# Adsorbed chlorine and strain-driven roughening: a two-site model

## Statement

A strained film roughens by surface diffusion. Its fastest-growing corrugation has growth rate $s_{\max}$ at adsorbate coverage $\theta$ and $s_{\max,0}$ on the bare surface. Let surface transport fall as $(1-\theta)^n$ with $n\ge 0$, and let the adsorbate follow Langmuir statistics on $N$ sites per unit area. Then

$$
\frac{s_{\max}}{s_{\max,0}}=\frac{(1-\theta)^n}{\left[1+b\ln(1-\theta)\right]^3},\qquad b=\frac{Nk_BT}{g_0},
$$

where $g_0$ is the bare surface energy per area and $1+b\ln(1-\theta)>0$. At low coverage the adsorbate slows roughening if and only if

$$
n>3b=\frac{3Nk_BT}{g_0}.
$$

Blocking of transport slows the corrugation, while the lowered surface energy speeds it up. The factor of three arises because $s_{\max}$ varies as the inverse cube of the surface energy.

A cell of two adsorption sites and one sinusoidal surface mode reproduce this result exactly for $n=0$, $n=1$ and $n=2$.

## Premises and conventions

- The surface height is $h(x,t)=a(t)\cos qx$ with $|aq|\ll1$, measured from the mean height. Positive $s$ means $a\propto e^{st}$ grows. Deposition is uniform and moves the mean height alone.
- The film is a thick, isotropic elastic body under equal biaxial misfit strain $\varepsilon$. Surface stress is left out.
- The gas fixes the chemical potential of chlorine, and the adsorbed layer is in equilibrium with it. The surface energy $g$ is the excess grand potential per area under this condition.
- Sites are independent. Their binding energy and density do not depend on slope or strain, and $g_0$ does not depend on orientation.
- The volume flux along the surface is $J=-M\,\partial_x(\mu/\Omega)$, with $\mu$ the chemical potential of a film atom and $\Omega$ its volume. Each hop attempt meets an independent equilibrium configuration of the cell, so $M$ is the bare value $M_0$ times the probability that the path is open.

## The two-site cell

Each site is empty or holds one chlorine atom. An occupied site has weight $z=e^{(\mu_{\rm Cl}-\epsilon)/k_BT}$ relative to an empty one, where $\mu_{\rm Cl}$ is the chlorine chemical potential and $\epsilon$ the site energy.

| Left site | Right site | Weight | Open for $n=0$ | Open for $n=1$ | Open for $n=2$ |
|---|---|---|---|---|---|
| empty | empty | $1$ | yes | yes | yes |
| empty | Cl | $z$ | yes | yes | no |
| Cl | empty | $z$ | yes | no | no |
| Cl | Cl | $z^2$ | yes | no | no |

Here $n$ counts the sites that a hop needs empty: none, the left one, or both.

The weights add up to $\Xi=1+2z+z^2=(1+z)^2$. The coverage is the mean number of chlorine atoms divided by two:

$$
\theta=\frac{2z+2z^2}{2(1+z)^2}=\frac{z}{1+z},\qquad 1-\theta=\frac1{1+z}.
$$

The open probabilities are $1$, $(1+z)/\Xi=1-\theta$ and $1/\Xi=(1-\theta)^2$. In all three cases

$$
\frac{M}{M_0}=(1-\theta)^n .
$$

The same sum $\Xi$ gives the surface energy. A cell has area $2/N$ and adds the grand potential $-k_BT\ln\Xi$, so

$$
g=g_0-\frac N2k_BT\ln\Xi=g_0+Nk_BT\ln(1-\theta).
$$

Differentiation gives $\partial g/\partial\mu_{\rm Cl}=-N\theta$, which is the Gibbs adsorption equation for this layer.

## The single surface mode

**Elastic drive.** Let the body fill $y<0$, with mean in-plane stress $\sigma_0=E\varepsilon/(1-\nu)$, Young's modulus $E$ and Poisson ratio $\nu$. To first order in $a$, a traction-free corrugated surface requires $\sigma_{xy}=\sigma_0h'$ and $\sigma_{yy}=0$ at $y=0$. The Airy function

$$
\phi=-\sigma_0a\,y\,e^{qy}\cos qx
$$

is biharmonic, decays into the body and meets both conditions through $\sigma_{xy}=-\partial_x\partial_y\phi$ and $\sigma_{yy}=\partial_x^2\phi$. It changes the stress along $x$ at the surface by

$$
\delta\sigma_{xx}=\partial_y^2\phi\big|_{y=0}=-2\sigma_0qh .
$$

Plane strain adds $\nu\,\delta\sigma_{xx}$ along the ridges. The surface energy density of strain then changes by $(1-\nu^2)\sigma_0\,\delta\sigma_{xx}/E=-\Lambda qh$, with

$$
\Lambda=\frac{2(1-\nu^2)\sigma_0^2}{E}=\frac{2E(1+\nu)}{1-\nu}\,\varepsilon^2 .
$$

**Growth rate.** Curvature contributes $-gh''=gq^2h$, so the varying part of $\mu/\Omega$ is $(gq^2-\Lambda q)h$. Volume conservation, $\partial_th=-\partial_xJ=M\partial_x^2(\mu/\Omega)$, gives

$$
s(q)=M\left(\Lambda q^3-gq^4\right).
$$

The condition $s'(q)=0$ with $q>0$ yields

$$
q_{\max}=\frac{3\Lambda}{4g},\qquad s_{\max}=\frac{M\Lambda}{4}\left(\frac{3\Lambda}{4g}\right)^3.
$$

The derivative $s'(q)=Mq^2(3\Lambda-4gq)$ changes from positive to negative there, so this is the maximum. The elastic factor $\Lambda$ is the same with and without chlorine and cancels in the ratio:

$$
\frac{s_{\max}}{s_{\max,0}}=\frac{M}{M_0}\left(\frac{g_0}{g}\right)^3 .
$$

Inserting $M$ and $g$ from the cell proves the stated formula for $n=0$, $n=1$ and $n=2$.

## When roughening is suppressed

Set $u=-\ln(1-\theta)$, which rises from zero with coverage. The logarithm of the ratio is

$$
F(u)=-nu-3\ln(1-bu),\qquad 0\le u<\frac1b .
$$

It has $F(0)=0$, $F'(0)=3b-n$ and $F''(u)=3b^2/(1-bu)^2>0$. Two cases follow.

1. If $n\le3b$, the slope is positive for every $u>0$. Chlorine accelerates roughening at every nonzero coverage in the range. This includes the equality $n=3b$, and so proves the "only if" in the statement.
2. If $n>3b$, $F$ first falls, passes one minimum and then rises without bound as $u\to1/b$. Chlorine suppresses roughening from zero coverage up to a single crossing $u_*$ and accelerates it beyond.

With $r=n/(3b)>1$, the minimum lies at

$$
u_m=\frac1b-\frac3n,\qquad
\left.\frac{s_{\max}}{s_{\max,0}}\right|_{u_m}=\left(r\,e^{1-r}\right)^3 .
$$

The crossing solves $1-bu=e^{-nu/3}$. On the principal branch $W_0$ of the Lambert function,

$$
u_*=\frac1b\left[1+\frac{W_0(-re^{-r})}{r}\right],\qquad \theta_*=1-e^{-u_*}.
$$

## Numbers for a model silicon–germanium film

Take a model Si$_{1-x}$Ge$_x$ film with $x=$ 0.2, grown from dichlorosilane at 700 °C. The parameters are assumed:

- site density $N=$ 7 × 10¹⁴ cm$^{-2}$
- bare surface energy $g_0=$ 1.5 J/m²
- misfit strain of magnitude 0.04 times $x$
- Young's modulus $E=$ 150 GPa and Poisson ratio $\nu=$ 0.25

The results below belong to this model. They give $Nk_BT=$ 0.0941 J/m², $b=$ 0.0627 and a threshold $3b=$ 0.188. The threshold lies between 0 and 1, so a hop that needs even one empty site is slowed enough for chlorine to suppress roughening at low coverage. If a hop needs no empty site, chlorine accelerates it.

The plot compares hops that need no, one or two empty sites, through the ratio $s_{\max}/s_{\max,0}$ as a function of coverage at 700 °C, with $N$ and $g_0$ held at their assumed values. The curve for $n=0$ rises above the bare-surface value of 1, while those for $n=1$ and $n=2$ fall below it from the start, with $n=2$ the lower of the two.

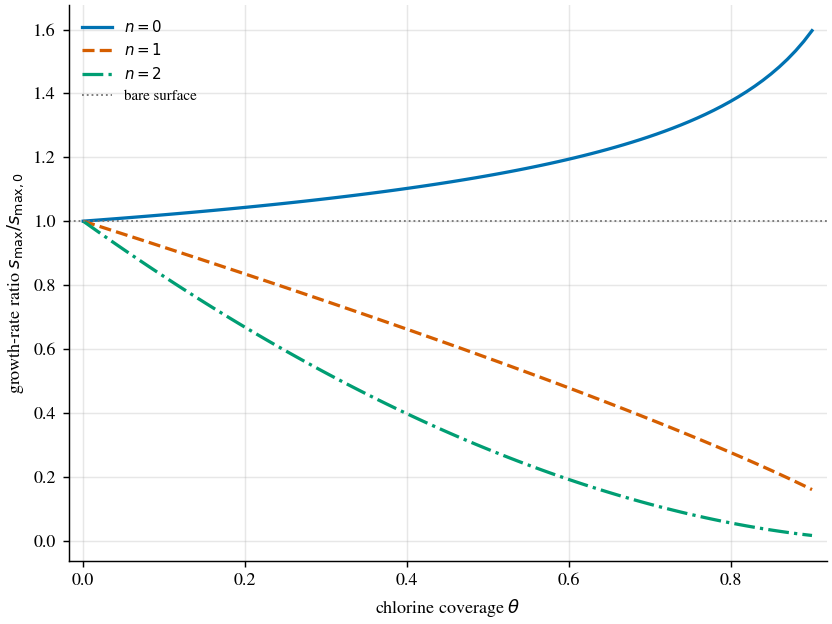

The ratio $s_{\max}/s_{\max,0}$ from the cell is:

| $\theta$ | $g/g_0$ | $n=0$ | $n=1$ | $n=2$ |
|---|---|---|---|---|
| 0.1 | 0.993 | 1.02 | 0.918 | 0.826 |
| 0.5 | 0.957 | 1.14 | 0.571 | 0.286 |
| 0.9 | 0.856 | 1.60 | 0.160 | 0.0160 |

The middle row can be checked by hand. At $\theta=1/2$ the weight is $z=1$ and the four states are equally likely. For $n=2$ one state in four is open, so $M/M_0=1/4$, while $g/g_0=1-b\ln2$. The ratio is therefore $(1/4)(1-b\ln2)^{-3}=$ 0.286.

The fastest wavelength is $2\pi/q_{\max}=8\pi g/(3\Lambda)$. It is 393 nm on the bare model film and 376 nm at $\theta=1/2$. Chlorine thus shortens the selected wavelength even where it slows the growth of the corrugation.

The return to acceleration lies close to full coverage:

| Quantity | $n=1$ | $n=2$ |
|---|---|---|
| Empty fraction $1-\theta$ at strongest suppression | 2.38 × 10⁻⁶ | 5.31 × 10⁻⁷ |
| Smallest ratio $s_{\max}/s_{\max,0}$ | 3.57 × 10⁻⁴ | 3.39 × 10⁻¹⁰ |
| Empty fraction $1-\theta_*$ at the crossing | 1.28 × 10⁻⁷ | 1.18 × 10⁻⁷ |

All three coverages in the first table lie below both crossings.

## Comparison with the general statement

**Larger cells.** For $m$ independent sites, $\Xi=(1+z)^m$ and the cell area is $m/N$. The surface energy per area is again $g_0-Nk_BT\ln(1+z)$, independent of $m$. A hop that needs $n\le m$ given sites empty has open probability $(1+z)^{-n}=(1-\theta)^n$. The two-site cell therefore contains the full coverage dependence for its values of $n$, and larger cells extend it to every whole $n$. For non-integer $n$ the power law for $M$ is itself the premise, and the steps from $s(q)$ onward are unchanged.

**Low coverage.** Expansion of the ratio gives

$$
\frac{s_{\max}}{s_{\max,0}}=1-(n-3b)\theta+O(\theta^2).
$$

For the model film the coefficient $n-3b$ is −0.188 for $n=0$, 0.812 for $n=1$ and 1.81 for $n=2$.

**Fixed wavelength.** If the corrugation keeps the bare optimum $q_0=3\Lambda/(4g_0)$, its growth rate changes by the factor

$$
\frac{s(q_0)}{s_{\max,0}}=(1-\theta)^n\left(4-3\,\frac{g}{g_0}\right)=(1-\theta)^n\left[1-3b\ln(1-\theta)\right].
$$

Its first-order term is again $-(n-3b)\theta$. The low-coverage threshold is thus the same whether the wavelength is held or free to adjust. At $\theta=1/2$ and $n=2$ the fixed-wavelength factor is 0.283, against 0.286 for the adjusted wavelength.

**Hydrogen in place of chlorine.** The adsorbate enters the ratio through $\theta$, $n$ and $N$. Under the same premises, hydrogen with equal values of these three quantities changes $s_{\max}$ by the same factor at the same $T$ and $g_0$.